Counting configuration state functions: the Weyl–Paldus formula

Lecturer: Take n orthonormal spatial orbitals, numbered p = 1, …, n. Each is combined with spin α and with spin β, so there are 2n spin orbitals. The expansion space is spanned by all Slater determinants that place N electrons in these spin orbitals, with 0 ≤ N ≤ 2n. Spin is measured in units of ħ: Sz has eigenvalue M and S² has eigenvalue S(S+1).

A configuration state function, CSF for short, is a member of an orthonormal basis of the subspace with given S and M. Let D(n,N,S) be the number of CSFs at M = S. The claim is

D(n,N,S) = [(2S+1)/(n+1)] · C(n+1, N/2−S) · C(n+1, N/2+S+1).

Here C(n,k) is the binomial coefficient, set to zero for k < 0 and for k > n. The spin satisfies S ≥ 0, and N/2−S is a non-negative integer.

Student: Before any formula for CSFs, I want the number of determinants. How many have a given M?

Lecturer: A determinant with Nα electrons of spin α and Nβ of spin β has Nα + Nβ = N and M = (Nα − Nβ)/2. Solving the two equations gives Nα = N/2+M and Nβ = N/2−M. The α electrons choose their orbitals independently of the β electrons, so

Ndet(M) = C(n, N/2+M) · C(n, N/2−M).

Call the space spanned by these determinants V(M). Its dimension is Ndet(M), because different determinants built from orthonormal spin orbitals are orthogonal.

Student: Then why not take these determinants as the CSFs? Each of them has a definite M.

Lecturer: A definite M does not imply a definite S. Take two orbitals, two electrons and M = 0. The four determinants are |1α1β⟩, |2α2β⟩, |1α2β⟩ and |1β2α⟩. The operator S₊ turns a β spin into an α spin in the same orbital and sums over the orbitals. It gives

S₊|1α2β⟩ = |1α2α⟩ and S₊|1β2α⟩ = |1α2α⟩.

Neither open-shell determinant is annihilated, but their difference is. We shall show that a state with M = 0 is a singlet exactly when S₊ annihilates it. So neither determinant is a singlet, whereas their difference is one.

Student: You are using S₊ without having defined it. Write it down, and show me the algebra that you need.

Lecturer: Let c†(pσ) create an electron in orbital p with spin σ, and let c(pσ) remove it. Define

S₊ = Σp c†(pα) c(pβ),
S₋ = Σp c†(pβ) c(pα),
Sz = ½ Σp [n(pα) − n(pβ)],

with n(pσ) = c†(pσ) c(pσ). S₋ is the adjoint of S₊. Both operators keep the electron in its orbital, so they do not lead out of the expansion space. This step uses the premise that α and β electrons share the same spatial orbitals.

For one orbital, the anticommutation rules give

c†(pα) c(pβ) c†(pβ) c(pα) = n(pα) [1 − n(pβ)],
c†(pβ) c(pα) c†(pα) c(pβ) = n(pβ) [1 − n(pα)].

The difference is n(pα) − n(pβ). Terms from different orbitals commute, because each is a product of two fermion operators and the orbitals are distinct. Summing over p gives

S₊S₋ − S₋S₊ = 2Sz.

S₊ also raises M by one, which in operator form reads Sz S₊ = S₊(Sz + 1).

Student: And S²? I know it as Sx² + Sy² + Sz².

Lecturer: With S₊ = Sx + iSy and S₋ = Sx − iSy, adding the two products gives Sx² + Sy² = ½(S₊S₋ + S₋S₊). The commutator then turns S² into either of two forms:

S² = S₋S₊ + Sz(Sz + 1),
S² = S₊S₋ + Sz(Sz − 1).

The second form shows that S² commutes with S₊:

S²S₊ = S₊S₋S₊ + Sz(Sz − 1)S₊
= S₊S₋S₊ + S₊(Sz + 1)Sz
= S₊S².

Taking the adjoint shows that S² commutes with S₋ too.

Student: You define D at M = S. A quartet also has a component at M = 1/2. Could there be more quartet CSFs there than at M = 3/2?

Lecturer: No. Let ψ have quantum numbers S and M. Then S₋ψ has the same S and has M − 1, and the second form of S² gives its norm:

‖S₋ψ‖² = ⟨ψ|S₊S₋ψ⟩ = [S(S+1) − M(M−1)] ‖ψ‖² = (S+M)(S−M+1) ‖ψ‖².

For −S < M ≤ S this factor is positive, so S₋ sends no nonzero state to zero. The dimension therefore cannot fall on the way from M to M − 1. Going back with S₊, the first form gives the factor S(S+1) − (M−1)M, which is the same positive number. The dimension cannot fall on that way either, so the two dimensions are equal. D(n,N,S) is the number of CSFs for each M from −S to S.

Student: Fine. Now connect D with the determinant counts.

Lecturer: Consider S₊ as a linear map from V(S) to V(S+1). We need its kernel and its range.

First the kernel. On V(S) we have Sz = S, so the first form reads S² = S₋S₊ + S(S+1). If S₊ψ = 0, then S²ψ = S(S+1)ψ, and ψ has spin S. Conversely, if ψ in V(S) has spin S, then S₋S₊ψ = 0. Taking the inner product with ψ gives ‖S₊ψ‖² = 0, hence S₊ψ = 0. The kernel is therefore the space spanned by the CSFs at M = S, and its dimension is D(n,N,S).

Student: That also settles your two-orbital example with S = 0. But the range worries me. V(S+1) could contain states that S₊ does not reach, and then subtracting dimensions would give the wrong count.

Lecturer: We have to prove that there are none. Let χ be a nonzero state in V(S+1). The commutator gives

⟨χ|S₊S₋χ⟩ = ⟨χ|S₋S₊χ⟩ + 2(S+1)⟨χ|χ⟩ = ‖S₊χ‖² + 2(S+1)‖χ‖².

Since S ≥ 0, the right side is positive. The operator A = S₊S₋, which maps V(S+1) into itself, therefore annihilates no nonzero state. V(S+1) has finite dimension, so A has an inverse there. Each χ can then be written as

χ = A A⁻¹χ = S₊(S₋A⁻¹χ),

and S₋A⁻¹χ lies in V(S). Hence S₊ reaches all of V(S+1). If V(S+1) contains the zero vector alone, the statement holds trivially.

Student: So rank and nullity finish it. The dimension of V(S) is the dimension of the kernel plus the dimension of the range:

Ndet(S) = D(n,N,S) + Ndet(S+1).

Lecturer: Which gives the central relation

D(n,N,S) = Ndet(M=S) − Ndet(M=S+1).

Student: I object to one thing. V(S) contains states of spin S, S+1, S+2 and so on. You subtract a single number. Where do the spins S+2 and higher go?

Lecturer: They are contained in Ndet(S+1). Write the relation for S = M, M+1, M+2, … and add. Each subtracted term cancels the leading term of the next line, and Ndet vanishes once M exceeds N/2. What remains is

Ndet(M) = D(n,N,M) + D(n,N,M+1) + D(n,N,M+2) + …

for M ≥ 0. Thus V(S+1) counts each multiplet of spin S+1 or higher once, and the subtraction removes all of them.

Student: Then Ndet(M) − Ndet(M+1) is a dimension and cannot be negative. So the number of determinants does not increase as M grows from zero or one half.

Lecturer: And a state of spin S has no component with M > S. Among the non-negative values of M that can be used for spin S, the choice M = S therefore gives the smallest determinant space. That is why we compare D with Ndet(M=S).

Student: Now the closed formula. A difference of two products of binomials does not look like one product.

Lecturer: Abbreviate a = N/2+S and b = N/2−S. These are the numbers of α and β electrons at M = S, and a − b = 2S. Then

D = C(n,a) C(n,b) − C(n,a+1) C(n,b−1).

Relate the second product to the first by

C(n,a+1) = C(n,a) · (n−a)/(a+1),
C(n,b−1) = C(n,b) · b/(n−b+1).

Student: Are you sure that you never divide by zero? And what happens at b = 0, where C(n,−1) appears?

Lecturer: We have a ≥ 0, so a+1 is at least 1. We also have b ≤ N/2 ≤ n, so n−b+1 is at least 1. At b = 0 the second relation gives zero, as the convention for C(n,−1) demands. At a = n the first relation gives zero, as it should, and for a > n both of its sides vanish. Inserting the relations gives

D = C(n,a) C(n,b) · [(a+1)(n−b+1) − (n−a)b] / [(a+1)(n−b+1)].

Student: Let me do the numerator. I split n−b+1 into (n+1) − b:

(a+1)(n−b+1) − (n−a)b
= (a+1)(n+1) − (a+1)b − nb + ab
= (a+1)(n+1) − b − nb
= (a+1)(n+1) − b(n+1)
= (n+1)(a−b+1)
= (n+1)(2S+1).

The terms ab cancel, and n+1 comes out as a common factor.

Lecturer: So the difference of determinant counts is

D = C(n,a) C(n,b) · (2S+1)(n+1) / [(a+1)(n−b+1)].

Now absorb the denominators into the binomials:

C(n+1,a+1) = C(n,a) · (n+1)/(a+1),
C(n+1,b) = C(n,b) · (n+1)/(n−b+1).

Their product contains (n+1)², while D contains n+1 to the first power. One factor n+1 has to be divided out:

D = [(2S+1)/(n+1)] · C(n+1,b) · C(n+1,a+1).

With a and b written out, this is the Weyl–Paldus formula stated at the start.

Student: Test it on your two orbitals and two electrons.

Lecturer: For S = 0 it gives (1/3) · C(3,1) · C(3,2) = 3. For S = 1 it gives (3/3) · C(3,0) · C(3,3) = 1. The three singlets are the two closed-shell determinants and the normalized difference of the open-shell ones. The sum of the open-shell determinants is orthogonal to these three and supplies the M = 0 component of the triplet. Together they span the four-dimensional space V(0).

Student: What does spin adaptation gain, then? I want the ratio, not two separate numbers.

Lecturer: Divide the intermediate form of D by Ndet(M=S) = C(n,a) C(n,b). This requires a ≤ n, since otherwise there is no determinant to divide by. The ratio is

r = D/Ndet(M=S) = (2S+1)(n+1) / [(N/2+S+1)(n−N/2+S+1)].

Student: Can it exceed 1? The factor 2S+1 in the numerator grows with S.

Lecturer: Go back one step in the algebra. The ratio can also be written as

r = 1 − (n−a)b / [(a+1)(n−b+1)].

The subtracted term is not negative, so r ≤ 1. Equality holds when b = 0 or a = n. In the first case there is no β electron at M = S. In the second case each orbital holds an α electron. Either way no β spin can be turned into an α spin in its orbital, so S₊ annihilates all of V(S), and each determinant in V(S) already has spin S.

Student: I have read that for half-filled singlets the ratio "tends to 4/n". A limit for large n cannot still contain n.

Lecturer: Then state it as a limit of the product n·r. Half filling means N = n, and for singlets n is even. With S = 0,

r = (n+1)/(n/2+1)² = 4(n+1)/(n+2)².

Therefore

n·r = 4n(n+1)/(n+2)² → 4 as n → ∞.

The ratio itself tends to zero, with 4/n as its leading term. The deviation follows without further approximation:

r/(4/n) = n(n+1)/(n+2)² = 1 − (3n+4)/(n+2)².

So r lies below 4/n for each even n ≥ 2.

Student: And if the half-filled shell has a fixed spin other than zero?

Lecturer: Put N = n into the ratio and keep S:

r = (2S+1)(n+1)/(n/2+S+1)².

Multiplying by n and letting n grow at fixed S gives n·r → 4(2S+1). Here n runs over even values for integer S and over odd values for half-integer S.

Student: So far there has been no Hamiltonian. Why may I treat one spin at a time in a calculation?

Lecturer: The count needs no Hamiltonian. A spin-free Hamiltonian allows the separation. Such a Hamiltonian, with one- and two-electron terms, can be written through sums and products of

E(pq) = c†(pα) c(qα) + c†(pβ) c(qβ).

In the commutator of E(pq) with S₊, the α part contributes +c†(pα) c(qβ) and the β part contributes −c†(pα) c(qβ). They cancel, so E(pq) commutes with S₊. The adjoint of E(pq) is E(qp), so E(pq) commutes with S₋ as well. It then commutes with their commutator 2Sz, and hence with S². A spin-free Hamiltonian has no matrix elements between different S or different M. At each M the spin S has a block of dimension D.

Student: Give me one case with numbers, and not two orbitals again.

Lecturer: Take an Fe³⁺ impurity in an MgO tunnel barrier. The model keeps a fixed closed-shell core and places N = 5 electrons in the n = 5 orbitals of the 3d shell. Its Hamiltonian is spin-free.

Student: The neighbouring ions create a crystal field, and that can separate the energies of the five orbitals. Doesn't this change the numbers?

Lecturer: Orbital energies did not enter the derivation. The number of orbitals did, and it stays at five. For this half-filled shell a = 5/2+S and b = 5/2−S.

Sextet, S = 5/2, a = 5, b = 0:
D = (6/6) · C(6,0) · C(6,6) = 1
Ndet(M=5/2) = C(5,5) · C(5,0) = 1
r = 1.00

Quartets, S = 3/2, a = 4, b = 1:
D = (4/6) · C(6,1) · C(6,5) = 24
Ndet(M=3/2) = C(5,4) · C(5,1) = 25
r = 0.96

Doublets, S = 1/2, a = 3, b = 2:
D = (2/6) · C(6,2) · C(6,4) = 75
Ndet(M=1/2) = C(5,3) · C(5,2) = 100
r = 0.75

Student: I don't trust a formula that I cannot recount. Can I get the doublets by looking at open shells?

Lecturer: Yes. Fix which orbitals are doubly occupied, singly occupied and empty. S₊ and S₋ preserve this pattern, so the kernel argument applies to each pattern separately. With k singly occupied orbitals, a pattern has C(k, k/2−M) determinants of given M. It therefore supplies C(k, k/2−S) − C(k, k/2−S−1) CSFs of spin S.

Student: Then I count the patterns.

Five open shells: 1 pattern, with C(5,2) − C(5,1) = 5 doublets.
Three open shells, one pair, one empty orbital: 20 patterns, each with C(3,1) − C(3,0) = 2 doublets.
One open shell, two pairs, two empty orbitals: 30 patterns, each with C(1,0) = 1 doublet.

The sum is 5 + 40 + 30 = 75, which agrees with the formula.

Lecturer: The spins also have to fill the determinant space at M = 1/2. Adding doublets, quartets and the sextet gives 75 + 24 + 1 = 100, which is Ndet(M=1/2). Counting all M components gives 2·75 + 4·24 + 6·1 = 252. This equals C(10,5), the number of ways to place five electrons in ten spin orbitals.

Student: Could I have estimated the doublet ratio from the large-n result, 4(2S+1)/n?

Lecturer: Not in this shell. The estimate gives 1.60, which exceeds the bound r ≤ 1, whereas the full formula gives 0.75.

The number of orbitals n is varied over odd values in the plot, with half filling N = n and the spin S = 1/2 held fixed. The estimate lies above the full ratio throughout and breaks the bound r ≤ 1 in small shells. As n grows, the points approach the line of the estimate from below.

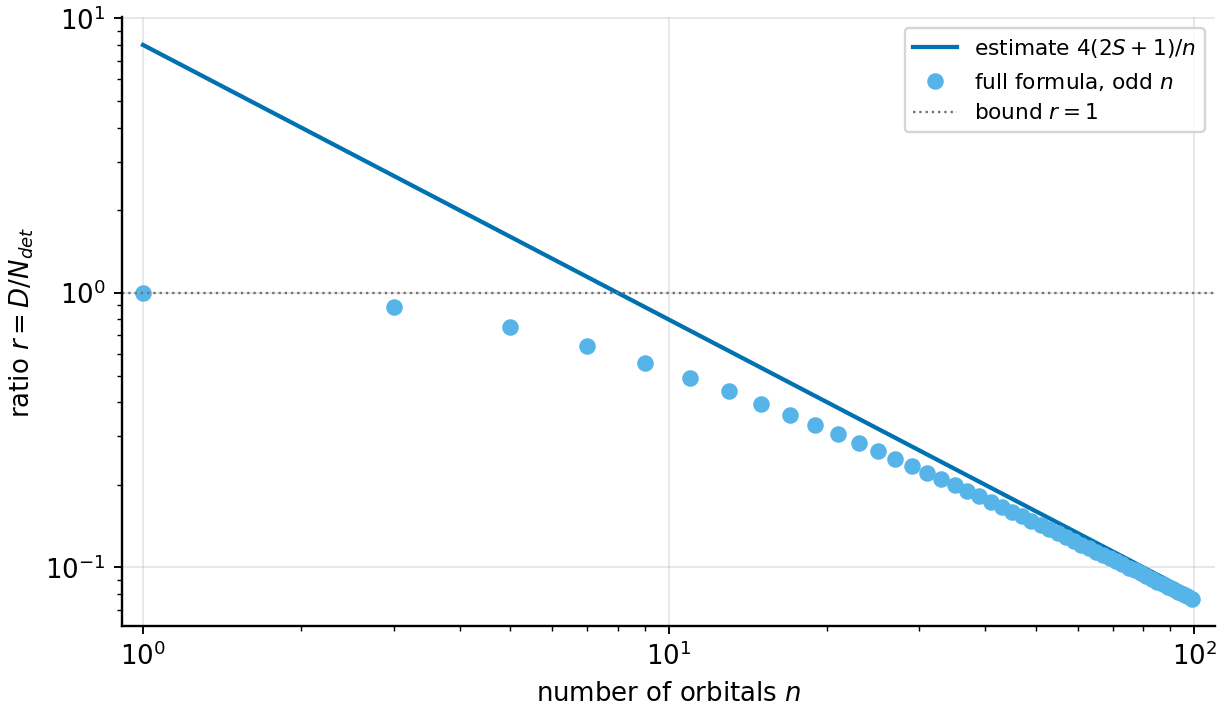

Student: And the gain for the Hamiltonian matrix?

Lecturer: Written as full square arrays, the doublet block has D² = 5625 entries and the determinant matrix at M = 1/2 has Ndet² = 10000. Their ratio is r² = 0.5625. For the sextet at M = 5/2 both arrays have a single entry, and spin adaptation leaves the size unchanged.